THERMAL EXPANSION OF A TIN GRAIN ALONG ANY DIRECTION, AND ITS ORIENTATION AVERAGE

1. Results

A tin grain is modelled as a tetragonal crystal. Its linear expansion coefficient is α_c along the c axis and α_a along every direction perpendicular to it. Write D = α_c − α_a. To first order in the temperature change ΔT, a direction at angle θ to the c axis expands with the coefficient

α(θ) = α_a + D cos²θ. (1)

Over c axes distributed uniformly in solid angle, the mean and the standard deviation of α(θ) are

ᾱ = (2α_a + α_c)/3, (2)
σ₁ = 2|D|/(3√5). (3)

For N independently oriented grains of equal volume, the standard deviation of the grain average is

σ_N = σ₁/√N. (4)

For a finite temperature change, let α_a and α_c be mean coefficients over the interval, so that the principal lengths are multiplied by 1 + α_aΔT and 1 + α_cΔT, both positive. Let θ be the angle at the starting temperature. The relative length change of a free grain divided by ΔT is then

α_s(θ, ΔT) = α(θ) + ½D²ΔT sin²θ cos²θ + O(ΔT²), (5)

and its orientation average is ᾱ + D²ΔT/15 + O(ΔT²).

Equation (2) is also the first-order expansion coefficient of a bonded polycrystal under these premises: many randomly oriented grains, no surface traction, purely elastic response, and one isotropic stiffness shared by all grains.

2. Dimensional analysis

The quantities α_s, α_a, α_c and ΔT contain one independent dimension, temperature. With α_a > 0 and r = α_c/α_a, they form three groups, and θ is a fourth dimensionless variable:

α_s/α_a = F(θ, r, α_aΔT).

In the limit ΔT → 0, equation (1) gives F = 1 + (r − 1)cos²θ, and the average is ᾱ/α_a = (2 + r)/3.

A plating patch adds two lengths, its side L and the grain width d. For one layer of grains with square footprints, N = (L/d)². Equations (2) to (4) give

σ_N/ᾱ = [2|r − 1|/(√5(2 + r))] (d/L). (6)

At fixed r, doubling both L and d leaves the relative scatter unchanged; doubling L alone halves it.

3. Regimes and crossovers

Here α_a and α_c are positive, and D is nonzero wherever a crossover divides by it.

Angle θ
Near the c axis: α = α_c − Dθ² + Dθ⁴/3 + O(θ⁶).
Near the basal plane, with ψ = π/2 − θ: α = α_a + Dψ² − Dψ⁴/3 + O(ψ⁶).
Crossover: at θ = π/4, α is midway between α_a and α_c.
Mean value: α = ᾱ at cos²θ = 1/3, or θ = 54.74°, whatever the two coefficients are.

All three curves of α(θ)/ᾱ pass through 1 at the same angle, 54.74°, although one rises and two fall with increasing θ. They show equation (1) divided by the orientation average (2) for the fixed ratios r = α_c/α_a = 0.5, 2.2 and 4; the middle value belongs to the assumed coefficients of section 4.

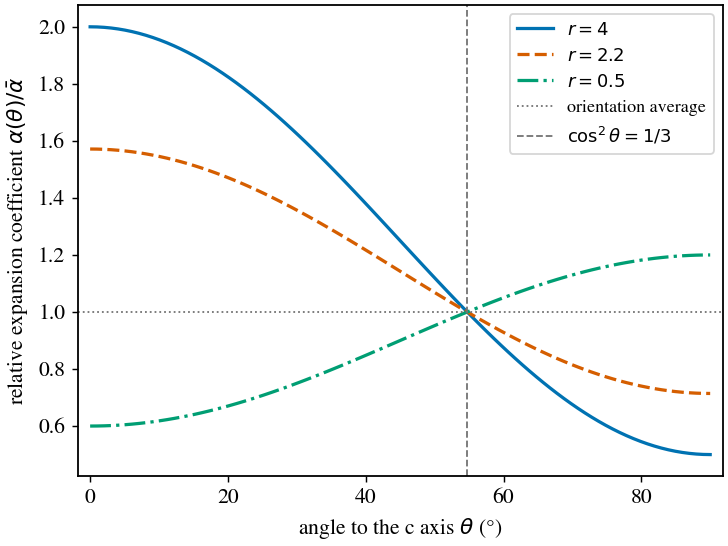

Anisotropy ratio r
Small r: ᾱ = (2α_a/3)(1 + r/2).
Large r: ᾱ = (α_c/3)(1 + 2/r).
Crossover: the a and c contributions to ᾱ are equal at r = 2.
Along one direction, the two contributions are equal at tan²θ = r, where α = 2α_aα_c/(α_a + α_c).

The relative scatter of single grains has three regimes:
r → 0: σ₁/ᾱ = (1/√5)(1 − 3r/2 + O(r²)).
r → 1: σ₁/ᾱ = [2|r − 1|/(3√5)][1 − (r − 1)/3 + O((r − 1)²)].
r → ∞: σ₁/ᾱ = (2/√5)(1 − 3/r + O(1/r²)).
The leading law near r = 1 meets the large-r plateau at r = 4.

Number of grains N
N = 1: the value lies between α_a and α_c, with standard deviation σ₁.
Large N: the distribution of the average approaches a normal distribution of width σ₁/√N. Its leading asymmetry is the skewness sign(D)·2√5/(7√N).
Crossover: the standard deviation equals a chosen relative tolerance τ of the mean at N* = [σ₁/(τᾱ)]², hence at the patch side L* = dσ₁/(τᾱ).

Departure from random orientation
Let S be the average of P₂(cosθ) = (3cos²θ − 1)/2 over the grains' orientation distribution. Then the mean coefficient is

ᾱ_S = ᾱ + (2/3)DS. (7)

Small |S|: the random mean is shifted by (2/3)DS.
Near S = 1: ᾱ_S = α_c − (2/3)D(1 − S).
Near S = −1/2: ᾱ_S = α_a + (2/3)D(S + 1/2).
Crossover: the shift equals the random-orientation scatter σ_N at |S| = 1/√(5N), for any nonzero D.

Temperature change ΔT
Small |ΔT|: equation (5) applies. The second-order term has its largest magnitude, D²|ΔT|/8, at θ = π/4.
Large positive ΔT: with A = α_a² sin²θ + α_c² cos²θ, the finite-strain formula at constant coefficients has the algebraic limit

α_s = √A + [α(θ)/√A − 1]/ΔT + O(1/ΔT²). (8)

Crossover: ΔT = 1/√A, where the constant and quadratic terms of the squared stretch are equal.

For a population of free grains, the mean second-order term equals the orientation scatter at

N× = 20/(DΔT)². (9)

Below N× the scatter is the larger of these two leading terms; above N× the second-order term is.

4. Numbers for a randomly oriented fine-grained tin plating

The model plating has the assumed coefficients α_a = 1.50 × 10⁻⁵ K⁻¹ and α_c = 3.30 × 10⁻⁵ K⁻¹. Every result below that depends on them belongs to this model. The given conditions are a grain width of 2 µm, a patch side of 100 µm, heating by 100 K and a tolerance of 1 % of the mean.

Equation (1) gives:

θ        α(θ) in K⁻¹
0        3.30 × 10⁻⁵
π/6      2.85 × 10⁻⁵
π/4      2.40 × 10⁻⁵
π/3      1.95 × 10⁻⁵
π/2      1.50 × 10⁻⁵

The orientation average is ᾱ = 2.10 × 10⁻⁵ K⁻¹. The ratio is r = 2.20, which lies between the crossovers at 2 and 4. The a contribution to the mean is therefore the smaller one, and the large-r plateau of the scatter has not been reached.

A single grain has σ₁ = 5.37 × 10⁻⁶ K⁻¹, or 25.6 % of the mean. The patch holds N = 2500 grains, which lowers the standard deviation to 1.07 × 10⁻⁷ K⁻¹, or 0.511 % of the mean. The tolerance is met from a side of L* = 51.1 µm upward, and the given patch is larger than that. A departure from random orientation of |S| = 0.00894 would shift the mean by one standard deviation of the patch.

For the given heating, the mean second-order term is 2.16 × 10⁻⁹ K⁻¹. It equals the scatter for N× = 6.17 × 10⁶ free grains, the number contained in a patch of side 4970 µm. The given patch holds fewer grains, so orientation scatter is the larger of the two terms. The algebraic crossover 1/√A at θ = π/4 is 3.90 × 10⁴ K. The given temperature change is 0.00256 of this scale.

5. Proofs

Direction law. Thermal strain to first order is ε_ij = α_ijΔT, with a symmetric tensor α_ij. Put z along c. A quarter turn about z leaves the tetragonal crystal unchanged. It exchanges α_xx and α_yy, so these are equal. It reverses α_xy, so α_xy = 0. It also requires α_xz = −α_yz and α_yz = α_xz, so both vanish. The principal coefficients are thus α_a, α_a and α_c. A unit vector n at angle θ to c has n_x² + n_y² = sin²θ and n_z² = cos²θ. The strain along n is n_iε_ijn_j, and division by ΔT gives

α(θ) = α_a sin²θ + α_c cos²θ = α_a + D cos²θ.

Average and scatter. The solid-angle element is sinθ dθ dφ, so u = cosθ is uniform between −1 and 1. Hence ⟨u²⟩ = 1/3 and ⟨u⁴⟩ = 1/5. The first moment gives ᾱ = α_a + D/3, which is equation (2). The variance is

D²(1/5 − 1/9) = 4D²/45,

which gives equation (3). Variances of independent grains add, and division of their sum by N² gives equation (4).

The third central moment of u² is

1/7 − 3(1/3)(1/5) + 2/27 = 16/945.

Division by (4/45)^(3/2) gives 2√5/7, with the sign of D for α. Third central moments of independent grains also add, so the skewness of their average falls as 1/√N. The central limit theorem for independent, identically distributed variables of finite variance supplies the normal limit.

Bonded polycrystal. Let C be the common isotropic stiffness, so that σ = C:(ε − αΔT). In equilibrium without body force or surface traction, the volume average of stress is zero: the divergence theorem turns ∫σ_ij dV into a surface integral of x_j times the traction component i. Since C is uniform and invertible, ⟨ε⟩ = ⟨α⟩ΔT. For random c axes with unit vectors c_i, isotropy and unit length give ⟨c_ic_j⟩ = δ_ij/3. Therefore

⟨α_ij⟩ = α_aδ_ij + D⟨c_ic_j⟩ = ᾱδ_ij.

The body expands equally in all directions with the coefficient ᾱ.

Finite temperature change. The initial components sinθ and cosθ of a unit line are stretched separately. The squared stretch is

λ² = (1 + α_aΔT)² sin²θ + (1 + α_cΔT)² cos²θ
   = 1 + 2α(θ)ΔT + AΔT².

With √(1 + x) = 1 + x/2 − x²/8 + O(x³),

λ = 1 + α(θ)ΔT + ½[A − α(θ)²]ΔT² + O(ΔT³).

The bracket is the variance of two values α_a and α_c with weights sin²θ and cos²θ, so it equals D² sin²θ cos²θ. Subtracting 1 and dividing by ΔT gives equation (5). Its orientation average uses ⟨u²(1 − u²)⟩ = 1/3 − 1/5 = 2/15, which gives D²ΔT/15. The product sin²θ cos²θ = ¼ sin²2θ has its maximum 1/4 at π/4.

For large positive ΔT, factor AΔT² out of λ² and expand the root:

λ = √A ΔT + α(θ)/√A + O(1/ΔT).

Subtracting 1 and dividing by ΔT gives equation (8).

Remaining regimes. The angular expansions follow from cos²θ = 1 − θ² + θ⁴/3 + O(θ⁶) and sin²ψ = ψ² − ψ⁴/3 + O(ψ⁶). Equations (2) and (3) give σ₁/ᾱ = 2|r − 1|/(√5(2 + r)), whose expansions about 0, 1 and infinity are those listed. Setting 2(r − 1)/(3√5) = 2/√5 gives r = 4.

Substitution of cos²θ = (1 + 2P₂)/3 into equation (1) gives α = ᾱ + (2/3)DP₂, and averaging gives equation (7). Equating (2/3)|DS| to 2|D|/(3√(5N)) gives |S| = 1/√(5N). Finally, equating D²|ΔT|/15 to 2|D|/(3√(5N)) gives √N = 2√5/|DΔT|, which is equation (9).